# Can dwell times in a two-state Co dot give its moment without the damping?

**Question.** I have a thin Co dot with a perpendicular easy axis at 350 K. Its anomalous Hall voltage jumps between two levels, "up" and "down". I record the mean dwell times $\tau_\uparrow$ and $\tau_\downarrow$ at several perpendicular fields $B$. At some offset field $B_s$ they are equal. I would like to extract the moment from $\ln(\tau_\uparrow/\tau_\downarrow)$, but I know neither the damping nor whether the dot reverses coherently. Do I need them? And is the moment I get really $M_sV$?

---

**Answer.** You need neither to obtain the mean moment within a well. If the moment in each well is fixed at $\pm M_sV$, then

$$\ln\frac{\tau_\uparrow}{\tau_\downarrow}=\frac{2M_sV\,(B-B_s)}{k_BT}.$$

If the moment fluctuates within its well, $M_sV$ is replaced by a thermal mean, which is smaller. Both statements are derived below.

## Premises and conventions

1. $B$ is the applied flux density, positive along up. $M_z$ is the component of the dot's total moment along up. The state is up when $M_z>0$ and down when $M_z<0$; the Hall signal reports this sign without error.
2. With $b=B-B_s$, the energy of a magnetic configuration $x$ is
$$E(x)=U(x)-M_z(x)\,b .$$
Reversing all moments leaves $U$ and the integration measure $dx$ unchanged and flips the sign of $M_z$. This is the meaning of "symmetric wells at $B_s$"; a uniform stray field $-B_s$ gives this form.
3. The Boltzmann distribution at temperature $T$ is stationary. The read current therefore adds no spin torque, and heating is included in $T$, which is the same in both states.
4. The signal is sampled at a fixed interval $\delta$. The sampled process is ergodic, and there is a nonzero probability of a change of state between successive samples.

## Step 1: dwell times give occupation probabilities

Let a record contain $n_\uparrow$ up samples in $J_\uparrow$ uninterrupted runs, and $n_\downarrow$ down samples in $J_\downarrow$ runs. The mean dwell times are

$$\tau_\uparrow=\frac{n_\uparrow\delta}{J_\uparrow},\qquad \tau_\downarrow=\frac{n_\downarrow\delta}{J_\downarrow}.$$

Up and down runs alternate, so $J_\uparrow$ and $J_\downarrow$ differ by at most one. By premise 4 both grow without bound as the record lengthens, hence $J_\downarrow/J_\uparrow\to1$. Ergodicity turns sample fractions into probabilities $p_\uparrow$ and $p_\downarrow$:

$$\frac{\tau_\uparrow}{\tau_\downarrow}=\frac{n_\uparrow}{n_\downarrow}\,\frac{J_\downarrow}{J_\uparrow}\;\longrightarrow\;\frac{p_\uparrow}{p_\downarrow}.$$

This step uses neither an exponential dwell-time distribution nor a rate formula. Excursions that fall between samples can change the two mean dwell times, but the limit of their ratio is the same for every $\delta$ that satisfies premise 4.

Detailed balance is one way to secure premise 3. If the equilibrium weights $w_i$ and transition probabilities $W_{ij}$ from $i$ to $j$ obey $w_iW_{ij}=w_jW_{ji}$, summing over $i$ gives $\sum_i w_iW_{ij}=w_j$, so the weights are stationary.

## Step 2: occupation probabilities give a moment

Define the partition function of the up state,

$$Z_\uparrow(b)=\int_{M_z>0}e^{-[U(x)-M_z(x)b]/k_BT}\,dx .$$

Reversing all moments maps the down region onto the up region and changes $M_zb$ into $-M_zb$. Thus $Z_\downarrow(b)=Z_\uparrow(-b)$, and

$$L(b)\equiv\ln\frac{\tau_\uparrow}{\tau_\downarrow}=\ln Z_\uparrow(b)-\ln Z_\uparrow(-b).$$

Differentiating the logarithm of the partition function gives

$$\frac{d\ln Z_\uparrow}{db}=\frac{\mu(b)}{k_BT},\qquad \mu(b)=\langle M_z\rangle_{\uparrow,b},$$

where the average runs over the up state alone. Integrating from $-b$ to $b$,

$$\boxed{\,L(b)=\frac{1}{k_BT}\int_{-b}^{b}\mu(b')\,db'\,}\qquad\text{and}\qquad L'(0)=\frac{2\mu(0)}{k_BT}.$$

The factor 2 arises because the field lowers one well and raises the other. If $M_z=M_sV$ throughout the up state, then $\mu=M_sV$ at every field and the integral gives the formula at the top.

The damping does not appear, since $L$ contains equilibrium weights and no transition rates. Nor does the derivation select a reversal path: $x$ may describe a uniform or a nonuniform magnetization.

## Step 3: how the well moment differs from $M_sV$

Now take a single rigid moment $m=M_sV$ with $M_z=mu$, where $u$ is the cosine of its angle to the up axis. Let $U=-KVu^2$, where $K$ is the effective perpendicular anisotropy including the shape term, and set $\Delta=KV/k_BT$. The area element on the sphere is $du\,d\phi$, and the $\phi$ integral cancels in averages. At $b=0$ the mean of $u$ in the up state is therefore

$$\bar u=\frac{\int_0^1u\,e^{\Delta u^2}du}{\int_0^1e^{\Delta u^2}du}
=\frac{e^\Delta-1}{2\Delta\int_0^1e^{\Delta u^2}du},\qquad \mu(0)=\bar u\,M_sV .$$

For large $\Delta$, substitute $u=1-s/(2\Delta)$, so that $\Delta u^2=\Delta-s+s^2/(4\Delta)$:

$$2\Delta(1-\bar u)=\frac{\int_0^{2\Delta}s\,e^{-s+s^2/4\Delta}ds}{\int_0^{2\Delta}e^{-s+s^2/4\Delta}ds}\;\longrightarrow\;\frac{\int_0^\infty s\,e^{-s}ds}{\int_0^\infty e^{-s}ds}=1 .$$

The limit may be taken inside the integrals because $s^2/4\Delta\le s/2$ on the integration range, which bounds the integrands by $s\,e^{-s/2}$ and $e^{-s/2}$. Hence $\bar u=1-1/(2\Delta)+o(1/\Delta)$: the fixed-moment formula is recovered as $\Delta\to\infty$.

The full average $\bar u$ climbs towards the fixed-moment value 1 as $\Delta$ increases. It is plotted at $b=0$ together with the large-$\Delta$ form $1-1/(2\Delta)$, which lies above it at small $\Delta$ and nearly merges with it at large $\Delta$. The vertical line marks $\Delta=$ 22, the value assumed in the numerical illustration below.

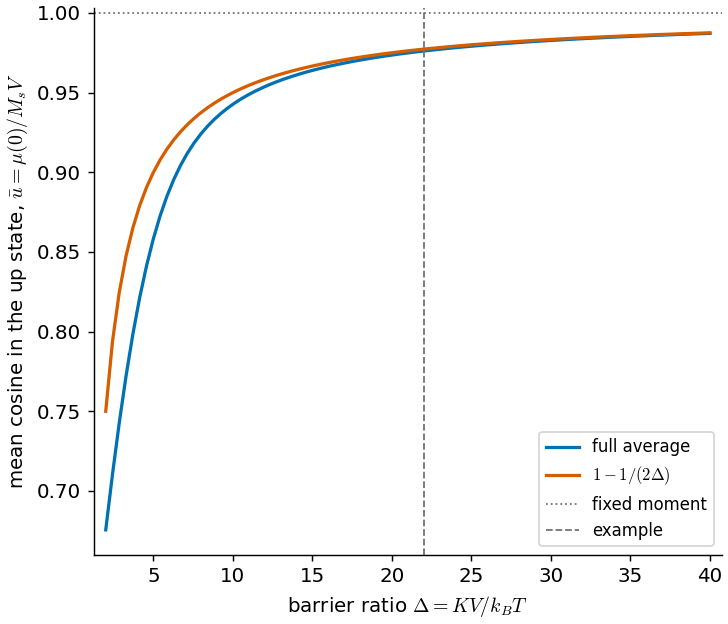

Because $L$ is odd in $b$, its expansion has no quadratic term. To first order in $b$,

$$L(b)=\frac{2\bar u\,M_sV\,(B-B_s)}{k_BT}.$$

Two fields $B_1,B_2$ with log-ratios $L_1,L_2$ then determine both unknowns:

$$\mu(0)=\frac{k_BT}{2}\,\frac{L_2-L_1}{B_2-B_1},\qquad B_s=\frac{B_1L_2-B_2L_1}{L_2-L_1},\qquad M_sV=\frac{\mu(0)}{\bar u}.$$

## Numerical illustration at 350 K

Consider a model Co dot of diameter 20 nm and thickness 1 nm, with an assumed $\Delta=$ 22. The following readings are invented for the exercise; each mean dwell time comes from $N=$ 10000 dwells.

| $B$ (mT) | $\tau_\uparrow$ (s) | $\tau_\downarrow$ (s) | $L$ |
|---|---|---|---|
| 8 | 0.62 | 1.21 | −0.669 |
| 18 | 1.19 | 0.65 | 0.605 |

**Offset and well moment.** The two readings give $B_s=$ 13.3 mT and $\mu(0)=$ 3.08 × 10⁻¹⁹ A m².

**Moment of the dot.** For the assumed $\Delta$, $\bar u=$ 0.9761. Dividing by it gives $M_sV=$ 3.15 × 10⁻¹⁹ A m², or 3.40 × 10⁴ Bohr magnetons. With the volume $V=$ 314 nm³, the model's magnetization is $M_s=$ 1.00 × 10⁶ A/m.

**Check of the linear step.** Inserting these values of $M_sV$ and $B_s$ into the full ratio

$$L=\ln\frac{\int_0^1e^{\Delta u^2+yu}du}{\int_0^1e^{\Delta u^2-yu}du},\qquad y=\frac{M_sV(B-B_s)}{k_BT},$$

reproduces both tabulated log-ratios to within 0.1 %.

**Sampling error.** Assume independent, exponentially distributed dwells. A mean of $N$ dwells has relative variance $1/N$, so to leading order each logarithm of a mean dwell time has variance $1/N$. The difference $L_2-L_1$ contains four such logarithms and has standard error $2/\sqrt N$. The relative standard error of $\mu(0)$ is therefore $2/[\sqrt N\,(L_2-L_1)]=$ 1.6 %. Dividing by $\bar u$ raises the moment by 2.4 %, which exceeds that error. In this example, the distinction between the well moment $\mu(0)$ and $M_sV$ is larger than one standard error.